\section*{Zone length for a precursor that flows with the substrate}

\textbf{Lecturer:} A substrate moves at speed $U$ through a precursor zone of length $L$, and the gas flows in the same direction. We want the length that gives a chosen exit coverage when the surface depletes the gas. Here are the premises.

\begin{enumerate}
\item The zone is fixed in the laboratory and occupies $0\le x\le L$. Substrate and gas both move towards larger $x$. The operation is steady, and nothing varies across the width.
\item The gas is in plug flow: its precursor concentration $c(x)$ (molecules per volume) is uniform over the gap height, and precursor travels along $x$ by convection alone. The volume flow per width, $F$, is constant.
\item Precursor leaves the gas by irreversible uptake on the substrate alone. The coverage $\theta(x)$ is the uptake per area divided by its saturation value $N_s$. The uptake flux is
\begin{equation}
J=k\,c\,(1-\theta),
\end{equation}
with a constant $k>0$ that has the unit of a velocity.
\item At the entrance the substrate is bare and the gas is fresh: $\theta(0)=0$ and $c(0)=c_0$.
\end{enumerate}

\textbf{Student:} I object already. A spot on the substrate fills up as time passes. How can you call that steady?

\textbf{Lecturer:} Steady means that the coverage found at a fixed position $x$ does not change. The spot fills because it moves to larger $x$. In a time $dt$ it advances by $dx=U\,dt$ and gains $J\,dt$ molecules per area, so $N_s\,d\theta=J\,dx/U$, or
\begin{equation}
N_sU\,\frac{d\theta}{dx}=k\,c\,(1-\theta).
\label{eq:surface}
\end{equation}

\textbf{Student:} Then the gas balance should use the flow relative to the substrate, since the two move together.

\textbf{Lecturer:} Draw the balance around a slice of gas between fixed planes at $x$ and $x+dx$. Per width and time, $F\,c(x)$ molecules enter, $F\,c(x+dx)$ leave, and $J\,dx$ go to the surface. The planes stand still in the laboratory, so $F$ is the flow measured there. In the steady state
\begin{equation}
F\,\frac{dc}{dx}=-k\,c\,(1-\theta).
\label{eq:gas}
\end{equation}
The motion of the substrate enters through \eqref{eq:surface}.

\textbf{Student:} Two coupled nonlinear equations. Do we need a computer?

\textbf{Lecturer:} Add them. The right-hand sides cancel:
\begin{equation}
\frac{d}{dx}\left(F c+N_sU\theta\right)=0 .
\end{equation}
The bracket keeps its entrance value $Fc_0$. Define
\begin{equation}
r=\frac{N_sU}{Fc_0},
\end{equation}
the rate at which the substrate brings in uptake capacity, divided by the rate at which precursor is fed. Then
\begin{equation}
c=c_0\,(1-r\theta).
\label{eq:c}
\end{equation}
Put this into \eqref{eq:surface}:
\begin{equation}
\frac{d\theta}{dx}=\frac{kc_0}{N_sU}\,(1-r\theta)(1-\theta).
\label{eq:ode}
\end{equation}
One factor describes depletion of the gas, the other the loss of free sites.

\textbf{Student:} You will want to divide by those factors. What if one of them vanishes inside the zone?

\textbf{Lecturer:} Let $\theta_m$ be the smaller of $1$ and $1/r$. At $\theta_m$ the right-hand side of \eqref{eq:ode} is zero, so the constant $\theta=\theta_m$ is itself a solution. The right-hand side is a polynomial in $\theta$, so solutions are unique and two different ones cannot meet. Ours starts at $0<\theta_m$ and therefore stays below $\theta_m$. Both factors remain positive, and we may separate the variables. With $q=\theta(L)$,
\begin{equation}
\int_0^q\frac{d\theta}{(1-r\theta)(1-\theta)}=\frac{kc_0L}{N_sU}\equiv\Lambda .
\label{eq:int}
\end{equation}
For $r\ne1$, use partial fractions:
\begin{equation}
\frac{1}{(1-r\theta)(1-\theta)}=\frac{1}{1-r}\left[\frac{1}{1-\theta}-\frac{r}{1-r\theta}\right].
\end{equation}
To check it, put the bracket over a common denominator. Its numerator is $(1-r\theta)-r(1-\theta)=1-r$, which cancels the prefactor. The two terms integrate to $-\ln(1-q)$ and $+\ln(1-rq)$, so
\begin{equation}
\boxed{\;\frac{1}{1-r}\,\ln\frac{1-rq}{1-q}=\frac{kc_0L}{N_sU}\;}\qquad (r\neq1).
\label{eq:result}
\end{equation}

\textbf{Student:} For a starved feed, $r>1$, you divide by a negative number. That gives a negative length.

\textbf{Lecturer:} Look at the logarithm too. If $r>1$ and $q>0$, then $1-rq<1-q$, and the logarithm is negative as well. The quotient is positive, as it must be, because the integrand in \eqref{eq:int} is positive.

\textbf{Student:} And at $r=1$ you have zero over zero.

\textbf{Lecturer:} There we return to \eqref{eq:int}, whose integrand becomes $1/(1-\theta)^2$:
\begin{equation}
\frac{q}{1-q}=\frac{kc_0L}{N_sU}\qquad (r=1).
\end{equation}

\textbf{Student:} Suppose the zone is already built. I know $L$ and want $q$.

\textbf{Lecturer:} Exponentiate \eqref{eq:result}. With $E=e^{(1-r)\Lambda}$ we have $1-rq=E(1-q)$. Collecting the terms in $q$ gives
\begin{equation}
q=\frac{1-E}{r-E}\qquad (r\neq1).
\label{eq:q}
\end{equation}

\textbf{Student:} Then I can fix a starved feed by making the zone longer.

\textbf{Lecturer:} Let $\Lambda\to\infty$ in \eqref{eq:q}. For $r>1$, $E\to0$ and $q\to1/r$. For $r<1$, $E\to\infty$ and $q\to1$. A starved zone of any length therefore leaves the coverage below $1/r$. To raise that ceiling you must lower $r$, for instance by raising $F$ or lowering $U$.

\textbf{Student:} So starving the zone is simply bad?

\textbf{Lecturer:} That depends on what you ask of it. Define the precursor efficiency $\eta$ as the molecules bound to the substrate divided by the molecules fed. The substrate carries away $N_sUq$ per width and time, so
\begin{equation}
\eta=\frac{N_sUq}{Fc_0}=rq .
\label{eq:eta}
\end{equation}
Equation \eqref{eq:c} gives the same answer from the gas side: the fraction missing at the exit is $1-c(L)/c_0=rq$. For $r>1$, a long zone drives $\eta$ towards $1$ while $q$ tends to $1/r$. For $r<1$, it drives $q$ towards $1$ while $\eta$ tends to $r$.

\textbf{Student:} I would still rather set $c=c_0$ throughout and skip the algebra.

\textbf{Lecturer:} Then the factor $1-r\theta$ disappears from \eqref{eq:int}, and you get
\begin{equation}
L_{\mathrm{u}}=-\frac{N_sU}{kc_0}\,\ln(1-q).
\label{eq:undepleted}
\end{equation}
For $0<\theta<\theta_m$ the missing factor lies between $0$ and $1$. Leaving it out makes the integrand too small, so for the same $q>0$ your zone is too short.

\textbf{Student:} By how much? Take trimethylindium with a starved feed, $r=1.5$.

\textbf{Lecturer:} We set the temperature to 450 K, the total pressure to 100000 Pa, the precursor mole fraction at the entrance to 0.0001, and the substrate speed to 0.1 m/s. For the surface we use a model with an assumed saturation uptake $N_s$ of 2 molecules per nm$^2$ and an assumed uptake velocity $k$ of 6 mm/s. The lengths we find belong to this model. We ask for a precursor efficiency of $\eta=0.9$.

The ideal gas law, with $y$ the mole fraction, gives $c_0=yp/(k_{\mathrm B}T)$, which is 1.61 × 10¹⁵ cm$^{-3}$. The definition of $r$ then fixes the flow per width, $F=N_sU/(rc_0)$, at 0.828 cm$^2$/s.

\textbf{Student:} From \eqref{eq:eta}, the exit coverage is $q=\eta/r=0.600$. The ceiling $1/r$ is 0.667, so the target can be reached.

\textbf{Lecturer:} Now use \eqref{eq:result}:
\begin{equation}
\Lambda=\frac{1}{1-r}\ln\frac{1-\eta}{1-q}=2.77.
\end{equation}
The length scale $N_sU/(kc_0)$ is 2.07 cm, and multiplying it by $\Lambda$ gives a zone length $L$ of 5.74 cm.

\textbf{Student:} My shortcut \eqref{eq:undepleted} gives 1.90 cm. The depleted zone has to be longer by a factor of 3.03. What if I double your length?

\textbf{Lecturer:} Put $2\Lambda$ into \eqref{eq:q}. The coverage rises from 0.600 to 0.652, and the efficiency from 0.9 to 0.978. The coverage is still below the ceiling of 0.667 set by the feed.

Doubling the length moves us along the depleted curve of exit coverage against zone length, drawn from \eqref{eq:q} for fixed $r=1.5$ and $N_sU/(kc_0)=2.07$ cm, from the first marked point to the second. The curve flattens below the ceiling $1/r$, so the added length gains little. Your shortcut with $c=c_0$ rises faster and crosses that ceiling, which the depleted zone cannot do.

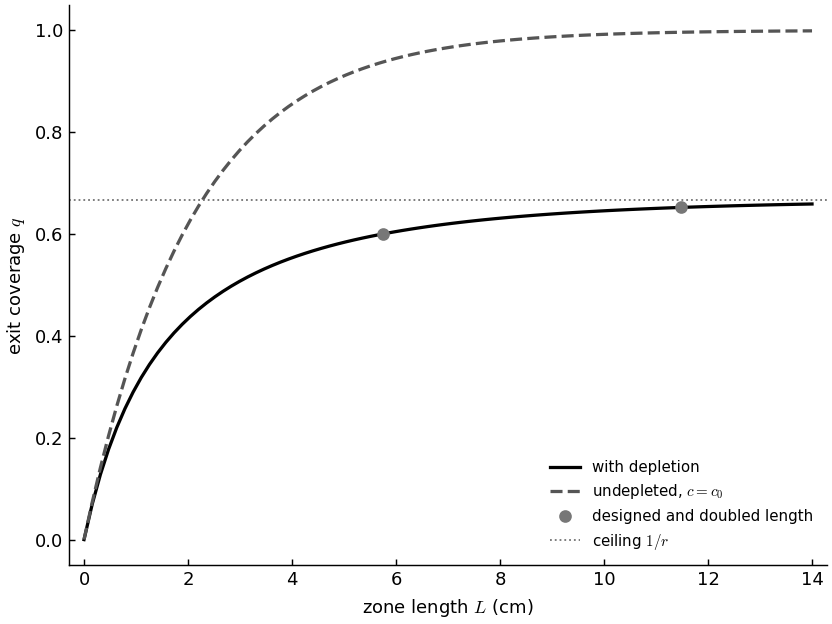

